Appendix. Water-hammer pressure and its duration in the impact of a spray drop

Problem

A spherical drop of dilute aqueous ammonia, of diameter 2R = 50 µm, strikes a dry, flat wafer at normal incidence with speed V = 30 m/s. Represent the solution by a model liquid with an assumed density ρ = 1000 kg/m³ and an assumed sound speed c = 1500 m/s; all numerical results belong to this model. Take the wafer as rigid and the liquid as inviscid, and omit surface tension, gravity and the surrounding gas. Measure the pressure p from its value in the undisturbed drop. Work in the acoustic limit, defined by M = V/c ≪ 1 and |p| ≪ ρc².

Find:

(a) the pressure at first contact;
(b) the radius r_c and time t_c up to which the contact edge outruns sound;
(c) the pressure distribution, mean pressure and force on the wafer before t_c;
(d) the time at which relief from the free surface reaches the centre of the contact, and the pressure there until then;
(e) the fraction of the drop's momentum given up by t_c.

Solution

Use the frame in which the undisturbed drop is at rest. The origin is the point of first contact, the z axis points to the centre of the drop, and r is the distance from this axis. The wall touches the drop at t = 0 and advances along z at speed V. The radius is R = 25 µm and the Mach number is M = 0.020.

(a) Pressure at first contact

The pressure and the liquid velocity u obey the linear acoustic equations

ρ ∂u/∂t = −∇p,   ∂p/∂t = −ρc² ∇·u.   (1)

For a plane wave travelling into liquid at rest, p and u_z are functions of t − z/c, and the first equation gives p = ρc u_z. Liquid touching the wall has u_z = V, so the wave carries the water-hammer pressure

p₀ = ρcV = (1000 kg/m³)(1500 m/s)(30 m/s) = 45 MPa.   (2)

Part (c) shows that this plane-wave value is the pressure under the spherical drop as t → 0. It is 2/M = 100 times the dynamic pressure ½ρV² = 0.450 MPa. The relative compression is p₀/(ρc²) = M, in keeping with the acoustic premise.

(b) Motion of the contact edge

As long as no wave has run ahead of the contact edge, the free surface remains part of the original sphere. The wall, at z = Vt, cuts this sphere in a circle of radius a, with

a² = R² − (R − Vt)² = 2RVt − V²t².   (3)

The edge moves radially at da/dt = V(R − Vt)/a and axially at V. Its speed relative to the undisturbed liquid is therefore

v_e = [(da/dt)² + V²]^(1/2) = VR/a.

This speed falls as the contact grows, and it equals c at

r_c = RV/c = (25 µm)(30 m/s)/(1500 m/s) = 0.500 µm.   (4)

Putting a = r_c in (3) gives the time (R/V)[1 − √(1 − M²)]. To leading order in M this is

t_c = RV/(2c²) = r_c/(2c) = (0.500 µm)/(2 × 1500 m/s) = 0.167 ns.   (5)

The unexpanded time exceeds (5) by the fraction 1.0 × 10⁻⁴.

From here on we keep the leading order in M. At radii of order r_c the slope r/R of the drop surface is of order M, so the liquid is treated as the half-space z > 0, with boundary conditions applied on z = 0, and (3) becomes a² = 2RVt. Introduce ξ = r/r_c and τ = t/t_c. The edge then lies at ξ = √τ, and since r_c/c = 2t_c, sound needs a scaled time 2σ to cover a scaled distance σ.

The ring of scaled radius b is struck at τ = b². Its signal reaches a larger radius ξ at τ = b² + 2(ξ − b), whereas the edge arrives there at τ = ξ². The lead of the signal over the edge is

ξ² − b² − 2(ξ − b) = (ξ − b)(ξ + b − 2).   (6)

For b < ξ ≤ 1 this is negative. For ξ > 1 the arrival time, written as (b − 1)² + 2ξ − 1, is smallest for b = 1. The free surface at ξ > 1 is thus first disturbed at τ = 2ξ − 1, and none of it is disturbed before t_c.

(c) Pressure on the wafer before t_c

For τ < 1 the normal velocity w on the plane z = 0 is known everywhere: it is V inside the contact circle and zero outside. For a half-space initially at rest with prescribed w, the solution of (1) is Rayleigh's integral,

p = (ρ/2π) ∂/∂t ∫ w(x′, t − s/c) dA′/s,   (7)

where s is the distance from the source point x′ to the point of observation.

Take the point of observation on the wall at ξ < √τ. Use polar coordinates s = r_c σ and θ centred on it, with θ measured from the outward radial direction, so that dA′/s = r_c dσ dθ. A source point contributes if it was already in contact at the retarded time:

ξ² + 2ξσ cos θ + σ² ≤ τ − 2σ.

This condition holds for 0 ≤ σ ≤ σ_m, where

σ_m = [(1 + ξ cos θ)² + τ − ξ²]^(1/2) − (1 + ξ cos θ).

The integral in (7) is then V r_c ∫ σ_m dθ. Differentiating with respect to time and using r_c/t_c = 2c gives

p(ξ, τ) = (p₀/2π) ∫ [(1 + ξ cos θ)² + τ − ξ²]^(−1/2) dθ,   (8)

with θ running from 0 to 2π. At the centre the integrand is constant. Just inside the edge, where ξ² → τ, it becomes 1/(1 + ξ cos θ), whose angular mean is 1/√(1 − ξ²). Hence

p_centre = p₀/√(1 + τ),   p_edge = p₀/√(1 − τ).   (9)

Both tend to p₀ as τ → 0; afterwards the centre pressure falls and the edge pressure rises. As τ → 1, p_edge violates the premise p ≪ ρc², so its divergence lies outside the range of the solution.

Compared with the plane-wave value p₀ = 45 MPa, the pressure on the wafer is lower in the middle of the contact and higher near its edge. The figure shows the distribution (8) for V = 30 m/s at τ = 1/4, 1/2 and 3/4, with r measured in units of the contact radius a at each instant. As the contact grows, the peak at the edge sharpens: by τ = 3/4 it reaches 90 MPa, while the centre has fallen to 34.0 MPa.

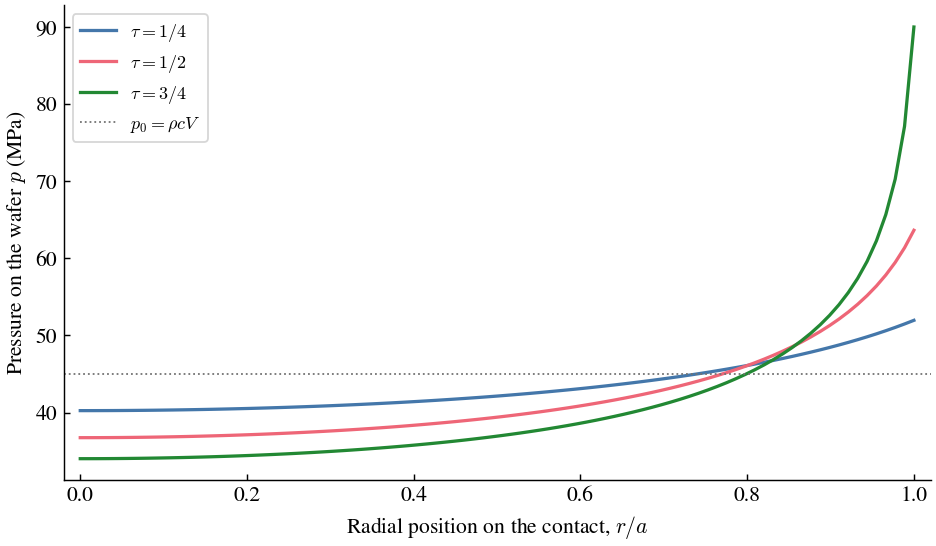

The table follows from (9) and, for r = a/2, from numerical integration of (8).

τ | t (ps) | a (nm) | p_centre (MPa) | p at a/2 (MPa) | p_edge (MPa)
1/4 | 41.7 | 250 | 40.2 | 42.1 | 52.0
1/2 | 83.3 | 354 | 36.7 | 39.4 | 63.6
3/4 | 125 | 433 | 34.0 | 36.9 | 90

To obtain the force, integrate (1) over a plane of constant z. The transverse derivatives drop out because the disturbance has finite extent. The integrals ∫p dA and ∫u_z dA therefore obey the one-dimensional equations, and for a wave leaving the wall ∫p dA = ρc ∫u_z dA. On z = 0 both p and u_z vanish outside the contact circle while τ < 1, so

F = ρcV πa² = 2πρcRV²t.   (10)

The mean pressure on the contact is thus p₀ = 45 MPa throughout this stage. The force grows linearly and reaches

F_c = πr_c² p₀ = π(0.500 µm)²(45 MPa) = 0.0353 mN.

(d) Duration at the centre

After t_c, waves reach the free surface, where the boundary condition is p = 0. The surface moves and sends back a relief wave, which (8) does not contain. By part (b), this wave starts from radius ξ > 1 at τ = 2ξ − 1. It needs a further scaled time 2ξ to reach the axis, and arrives at τ = 4ξ − 1. The earliest arrival comes from ξ → 1:

t_r = 3t_c = 3RV/(2c²) = 0.500 ns.   (11)

By causality the first formula of (9) holds up to τ = 3. During this time the centre pressure falls from 45 MPa to p₀/2 = 22.5 MPa. Since the integral of (1 + τ)^(−1/2) from 0 to 3 equals 2, its time average is 2p₀/3 = 30 MPa.

(e) Momentum transferred

Integrating (10) from 0 to t_c gives the impulse

J = ½F_c t_c = (π/4)ρR³VM³ = 2.95 × 10⁻¹⁵ N·s.

In the frame of the wafer the incoming drop has momentum (4π/3)ρR³V = 1.96 × 10⁻⁹ N·s. The fraction given up by t_c is

3M³/16 = 1.5 × 10⁻⁶.

The model drop therefore loads the wafer with a mean pressure of 45 MPa for 0.167 ns, over a disc that grows to a radius of 0.500 µm, and relief reaches the centre after 0.500 ns. By (2), (4) and (5), the pressure is proportional to V and independent of drop size, while the radius and duration of this stage are both proportional to RV.